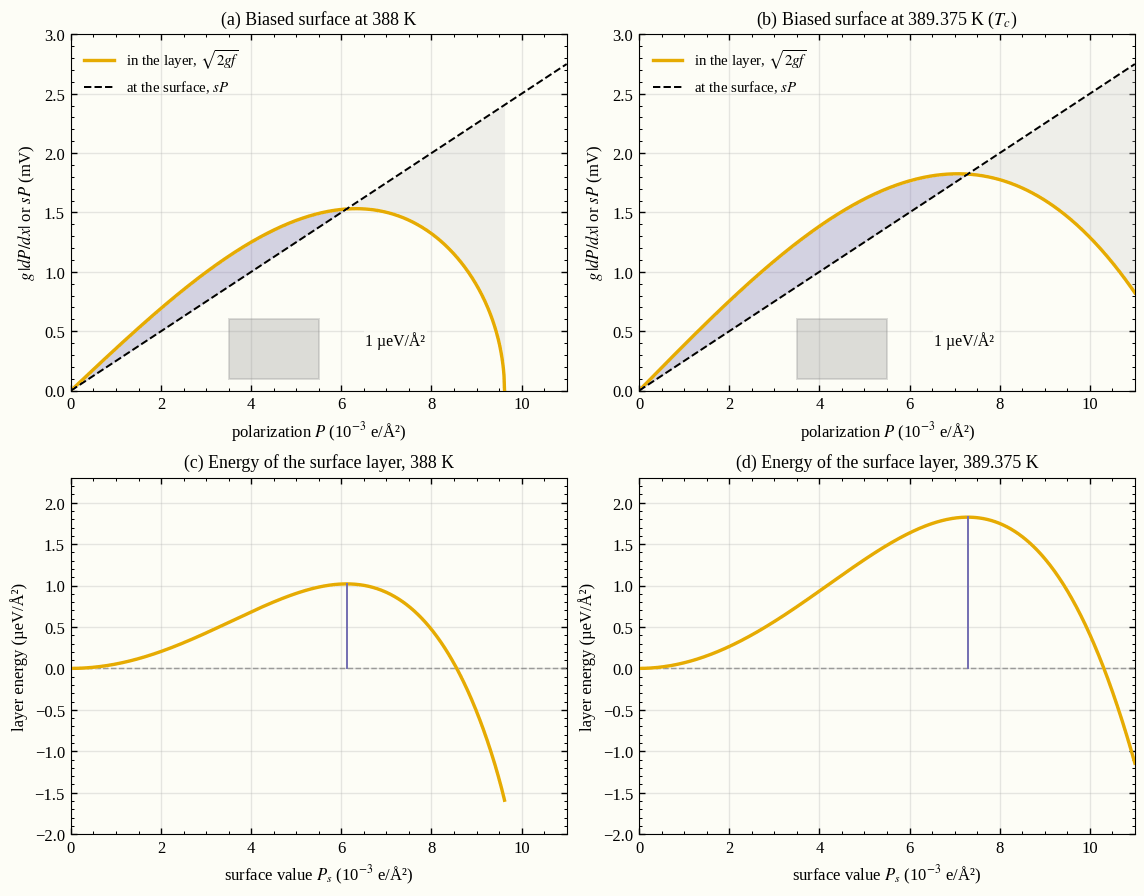

**Aim.** Test whether the correlation length $\xi$ of a ferroelectric's nonpolar phase predicts how strongly its surface responds to a field.

**Argument.** In this Landau model with round coefficients, $g$ is the stiffness against polarization gradients and $s$ the surface's preference for polarization. Near the origin of (a), the yellow curve has slope $g/\xi$ and the dashed line slope $s$. Balancing the two in a weak uniform field along the surface gives

$$\frac{P_\text{bulk}}{P_\text{surface}}=1-\frac{s\,\xi}{g}.$$

Read both heights at $P=1$ and divide dashed by yellow: the surface should respond roughly three times as strongly as the bulk. Repeat in (b) to predict which way warming shifts this factor.

**Measurements, at several temperatures**

1. Obtain $\xi$ from the width of diffuse X-ray scattering, without a field.
2. Obtain $P_\text{bulk}$ from capacitance.
3. Obtain $P_\text{surface}$ from field-induced ion shifts in the outermost cells, by surface X-ray diffraction.

Keep $P_\text{surface}$ far to the left of the hilltop in (c); beyond it, the polar layer grows by itself.

**Decision.** Plot the ratio against $\xi$. A constant $s/g$ gives a straight line starting at 1; with $g=16$ and $s=0.25$ (eV, Å, $e$), it reaches zero at $\xi=64$ Å, where the nonpolar surface becomes unstable. A neutral surface stays at 1. Strong fluctuations could bend the line, since the model is mean-field.